\section{Log-slope amplification by uniform quenching}

\subsection{Premises and conventions}

Let $x$ be the coordinate across a printed line, and let $h(x)>0$ be the gross acid concentration: the number of acid molecules per unit volume generated by the exposure, counted before any of them has met a base. The resist also contains a base (quencher) with concentration $Q>0$. The derivation rests on four premises.
\begin{enumerate}
\item The base is uniform: $Q$ does not depend on $x$.
\item One base molecule neutralises one acid molecule, irreversibly.
\item Neutralisation runs to completion, and neither acid nor base moves while it does so.
\item The gross profile $h(x)$ is continuously differentiable.
\end{enumerate}
A prime denotes $d/dx$. The logarithm of a concentration means the logarithm of its ratio to a fixed reference concentration; the reference is a constant and drops out of every derivative. The gross log-slope is
\begin{equation}
L_h(x)=\frac{d\ln h}{dx}=\frac{h'(x)}{h(x)} .
\label{eq:Lh}
\end{equation}
It carries a sign: $L_h$ is negative where the acid concentration falls with increasing $x$.

\subsection{The net acid profile}

The net profile follows from the rate equations of the neutralisation. At a fixed position, let $u(t)$ and $b(t)$ be the concentrations of remaining acid and remaining base, with $u(0)=h$ and $b(0)=Q$. For a second-order reaction with rate constant $k>0$,
\begin{equation}
\frac{du}{dt}=-k\,u\,b,\qquad \frac{db}{dt}=-k\,u\,b .
\label{eq:rate}
\end{equation}
Subtracting the two equations gives $d(u-b)/dt=0$, so that
\begin{equation}
u(t)-b(t)=h-Q\equiv\Delta
\label{eq:conserved}
\end{equation}
at all times. Both concentrations stay positive at finite time, because \eqref{eq:rate} integrates to $u=h\exp(-k\int_0^t b\,dt')$ and to the corresponding expression for $b$. The ratio $r=b/u$ is therefore defined, and
\begin{equation}
\frac{d\ln r}{dt}=\frac{1}{b}\frac{db}{dt}-\frac{1}{u}\frac{du}{dt}=-k u+k b=-k\Delta ,
\end{equation}
which integrates to $r(t)=(Q/h)\,e^{-k\Delta t}$. Inserting $b=ru$ in \eqref{eq:conserved} gives $u(1-r)=\Delta$. For $\Delta\neq0$ this yields
\begin{equation}
u(t)=\frac{h-Q}{1-(Q/h)\,e^{-k(h-Q)t}} .
\label{eq:ut}
\end{equation}
Completion is the limit $t\to\infty$, which has three cases.
\begin{itemize}
\item If $h>Q$, the exponential vanishes and $u\to h-Q$.
\item If $h<Q$, the exponential grows without bound and $u\to0$.
\item If $h=Q$, then $u=b$, and \eqref{eq:rate} becomes $du/dt=-ku^2$. Its solution $u=h/(1+hkt)$ also tends to zero.
\end{itemize}
The net acid concentration after complete neutralisation is thus
\begin{equation}
a(x)=\begin{cases} h(x)-Q, & h(x)>Q,\\ 0, & h(x)\le Q. \end{cases}
\label{eq:net}
\end{equation}
The rate constant has dropped out. All slopes of the net acid below are slopes of this limiting profile.

\subsection{Gradient and log-slope}

Take a point with $h(x)>Q$. Since $h$ is continuous, the inequality also holds in a neighbourhood of that point, and the first line of \eqref{eq:net} may be differentiated there. Because $Q$ is uniform, $Q'=0$ and
\begin{equation}
\frac{da}{dx}=\frac{dh}{dx}.
\label{eq:grad}
\end{equation}
The absolute gradient is unchanged. Dividing by $a=h-Q>0$ and then multiplying and dividing by $h$ gives
\begin{equation}
L_a\equiv\frac{d\ln(h-Q)}{dx}=\frac{h'}{h-Q}=\frac{h}{h-Q}\,\frac{h'}{h}.
\end{equation}
With \eqref{eq:Lh} this is the central result:
\begin{equation}
\boxed{\;\frac{d\ln(h-Q)}{dx}=A\,\frac{d\ln h}{dx},\qquad A=\frac{h}{h-Q}=\frac{1}{1-q},\qquad q=\frac{Q}{h}\;}
\label{eq:main}
\end{equation}
For $0<Q<h$ the factor satisfies $A>1$. The log-slope grows because the same gradient is divided by a smaller concentration.

The factor is local. At fixed $Q$,
\begin{equation}
\frac{dA}{dh}=-\frac{Q}{(h-Q)^2}<0 ,
\label{eq:dA}
\end{equation}
so the amplification increases as the gross acid falls towards $Q$. Let $x_0$ be a point with $h(x_0)=Q$ and $h'(x_0)\neq0$. Approaching $x_0$ from the side where $h>Q$,
\begin{equation}
(x-x_0)\,L_a(x)=h'(x)\,\frac{x-x_0}{h(x)-h(x_0)}\;\longrightarrow\;\frac{h'(x_0)}{h'(x_0)}=1 .
\label{eq:front}
\end{equation}
The net log-slope therefore diverges as $1/(x-x_0)$ at the neutralisation front, while the gradient tends to the finite value $h'(x_0)$. The net concentration itself goes to zero there.

The result also has a form for finite separations. For two points with gross concentrations $h_1>h_2>Q$,
\begin{equation}
\ln\frac{h_1-Q}{h_2-Q}=\int_{h_2}^{h_1}\frac{v}{v-Q}\,\frac{dv}{v} .
\label{eq:finite}
\end{equation}
The first factor of the integrand exceeds 1, so the integral exceeds $\int_{h_2}^{h_1}dv/v=\ln(h_1/h_2)$. The concentration ratio between the two points is raised, although their concentration difference $h_1-h_2$ is preserved.

\subsection{Consequences for the position of an edge}

To see which errors the larger log-slope suppresses, let the developed edge $x_e$ lie where the net acid equals a threshold $a^*>0$. Let the gross acid be proportional to a dimensionless dose factor $D$, with a fixed image $g(x)$:
\begin{equation}
h(x)=D\,g(x),\qquad D\,g(x_e)-Q=a^* .
\label{eq:edge}
\end{equation}
These two assumptions hold for the rest of the text. Small changes of dose, base loading and threshold move the edge by $dx_e$. Differentiating the edge condition gives
\begin{equation}
h\,d\ln D+h'\,dx_e-Q\,d\ln Q=a^*\,d\ln a^* ,
\end{equation}
with $h$ and $h'$ taken at the edge. Solving for $dx_e$, and using $h'=hL_h$ and $a^*/h=1-q$,
\begin{equation}
dx_e=\frac{1}{L_h}\left[(1-q)\,d\ln a^*+q\,d\ln Q-d\ln D\right].
\label{eq:budget}
\end{equation}
The three coefficients add up to zero. This is required by \eqref{eq:edge}, since multiplying $D$, $Q$ and $a^*$ by a common factor leaves the edge in place.

Each term has a distinct meaning.
\begin{itemize}
\item \emph{Threshold.} The coefficient is $(1-q)/L_h=1/L_a$. A relative error in the threshold moves the edge less by the factor $A$.
\item \emph{Dose.} The coefficient is $-1/L_h$, which does not contain $Q$. Quenching multiplies the net log-slope by $A$, but it also multiplies the relative response of the net acid to dose, $\partial\ln a/\partial\ln D=h/(h-Q)=A$. The two factors cancel in the edge position.
\item \emph{Base loading.} The coefficient $q/L_h$ is a new error source, absent without base.
\end{itemize}

\subsection{Fixed dose and fixed threshold}

The comparison with an unquenched resist depends on what is held constant. Let the edge position $x_e$ and the image $g$ be the same in both resists, so that $L_h$ at the edge is the same.

\emph{Fixed dose.} The gross profile is then common to both. The threshold is $h$ without base and $h-Q$ with it. The gradient at the edge is equal in the two cases by \eqref{eq:grad}, and the log-slope differs by $A$.

\emph{Fixed threshold.} The unquenched resist needs a gross concentration $a^*$ at the edge, and the quenched one needs $a^*+Q$. The ratio of the doses is
\begin{equation}
\frac{D_Q}{D_0}=\frac{a^*+Q}{a^*}=\frac{h}{h-Q}=A ,
\label{eq:dose}
\end{equation}
where $h=a^*+Q$ refers to the quenched resist. The gradient $h'=D\,g'$ now rises by $A$ as well, and this rise comes from the added dose. In this comparison the log-slope gain equals the dose ratio.

The distinction decides how counting noise acts on the edge. Consider a cell of volume $V$ centred on the edge, within which $h$ is replaced by its value at the centre. Let the numbers of acid and base molecules in the cell be independent Poisson variables with means $hV$ and $QV$. The variances of independent variables add, so the difference of the two numbers, divided by $V$, has variance $(h+Q)/V$. Let this difference, without clipping at zero, take the place of the net acid in the edge condition. A fluctuation $\delta c$ then moves the edge to first order by $\delta x_e=-\delta c/h'$, and the standard deviation of the edge is
\begin{equation}
\sigma_x=\frac{1}{|h'|}\sqrt{\frac{h+Q}{V}} .
\label{eq:noise}
\end{equation}
At fixed dose, $h$ and $h'$ are common to both resists, and the ratio to the unquenched value is
\begin{equation}
\left.\frac{\sigma_x(Q)}{\sigma_x(0)}\right|_{D}=\sqrt{1+q}>1 .
\label{eq:noiseD}
\end{equation}
At fixed threshold, $h=Aa^*$ and $Q=(A-1)a^*$, while $|h'|$ is larger by $A$ than without base. Hence
\begin{equation}
\left.\frac{\sigma_x(Q)}{\sigma_x(0)}\right|_{a^*}=\frac{\sqrt{A+(A-1)}}{A}<1 ,
\label{eq:noiseA}
\end{equation}
where the inequality follows from $A^2-[A+(A-1)]=(A-1)^2>0$. Within this noise model, uniform quenching at constant dose broadens the edge distribution despite the larger log-slope. The distribution narrows when the dose is raised to keep the threshold.

\subsection{Sinusoidal line pattern}

For lines of pitch $p$, take $x=0$ at the centre of an exposed stripe and let
\begin{equation}
h(x)=\bar h\left[1+m\cos\frac{2\pi x}{p}\right],\qquad 0<m<1 .
\label{eq:sine}
\end{equation}
For equal lines and spaces the edge lies at $x_e=p/4$, where the cosine vanishes and the sine equals 1. There $h=\bar h$ and $h'=-2\pi m\bar h/p$. With $q=Q/\bar h<1$, equation \eqref{eq:main} gives
\begin{equation}
L_h=-\frac{2\pi m}{p},\qquad L_a=-\frac{2\pi m}{p\,(1-q)} .
\label{eq:sineslopes}
\end{equation}
Multiplying the magnitudes by the line width $p/2$ gives the normalised log-slopes $\pi m$ and $\pi m/(1-q)$. The neutralisation front follows from $h(x_0)=Q$:
\begin{equation}
x_0=\frac{p}{2\pi}\arccos\frac{q-1}{m},
\label{eq:x0}
\end{equation}
which lies between $p/4$ and $p/2$ if $0<1-q<m$. A stripe of width $p-2x_0$ around $x=p/2$ then contains no net acid.

Finite edge shifts can also be written down. If the threshold rises from $\bar h-Q$ to $(1+\varepsilon)(\bar h-Q)$ with $\varepsilon>0$, the edge condition becomes $m\cos(2\pi x/p)=\varepsilon(1-q)$. The edge moves towards the centre of the exposed stripe by
\begin{equation}
s_a=\frac{p}{2\pi}\arcsin\frac{\varepsilon(1-q)}{m} .
\label{eq:sa}
\end{equation}
If instead the dose rises by the factor $1+\varepsilon$, the condition is $(1+\varepsilon)[1+m\cos(2\pi x/p)]=1$, from which $Q$ has cancelled. The edge moves away from that centre by
\begin{equation}
s_D=\frac{p}{2\pi}\arcsin\frac{\varepsilon}{m(1+\varepsilon)} .
\label{eq:sD}
\end{equation}
Both expressions apply when the arguments of the arcsine do not exceed 1.

\subsection{Numerical illustration: EUV lines of 32 nm pitch}

Consider a model resist exposed with EUV light to lines of pitch $p=32$ nm. The assumed parameters are a mean gross acid concentration $\bar h=0.1$ nm$^{-3}$, a modulation $m=0.6$ and a base concentration $Q=0.06$ nm$^{-3}$. They give $q=0.600$ and an amplification factor at the edge of
\begin{equation}
A=\frac{1}{1-q}=2.50 .
\end{equation}
The table compares the model with and without base at the same dose and the same edge position $p/4$. The shifts are those of \eqref{eq:sa} and \eqref{eq:sD} for a rise of 5\% in threshold or dose; the column without base uses $q=0$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at the edge & without base & with base \\
\hline
Acid concentration (nm$^{-3}$) & 0.1 & 0.0400 \\
Magnitude of gradient (nm$^{-4}$) & 0.0118 & 0.0118 \\
Magnitude of log-slope (nm$^{-1}$) & 0.118 & 0.295 \\
Normalised log-slope & 1.88 & 4.71 \\
Shift for threshold rise (nm) & 0.425 & 0.170 \\
Shift for dose rise (nm) & 0.405 & 0.405 \\
\hline
\end{tabular}
\end{center}

The gradient is the same in both columns, and the log-slope is larger with base by the factor $A$. The threshold shift falls accordingly: the first-order estimate $\varepsilon/|L_a|$ is 0.170 nm and agrees with the finite shift to within one part in a thousand. The dose shift does not change.

On a logarithmic scale the net acid falls more steeply than the gross acid, and it plunges as the neutralisation front is approached. The curves show both profiles from the centre of the exposed stripe to just before the front, at the same dose, with $p=32$ nm, $\bar h=0.1$ nm$^{-3}$, $m=0.6$ and $Q=0.06$ nm$^{-3}$. At the marked edge $p/4$, their slopes on this scale differ by the factor $A=2.50$.

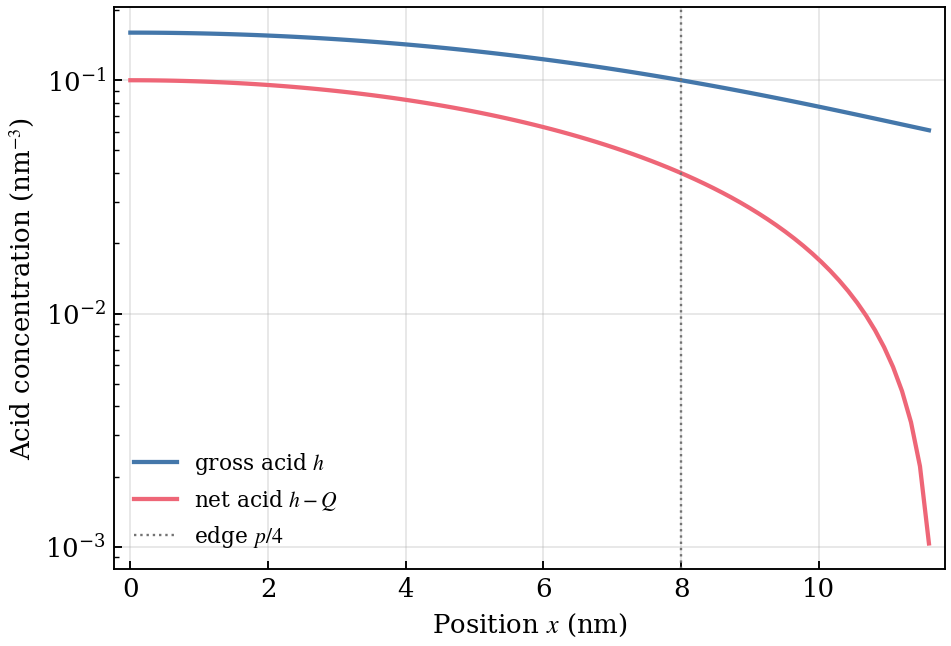

The neutralisation front lies at $x_0=11.7$ nm, which leaves a stripe of 8.57 nm without net acid in each period. By \eqref{eq:noiseD}, the counting noise of the edge at fixed dose is multiplied by 1.26. If the unquenched resist instead has the threshold of the quenched one, 0.0400 nm$^{-3}$, the quenched resist needs 2.50 times its dose, and by \eqref{eq:noiseA} its edge noise is 0.800 times that of the unquenched resist.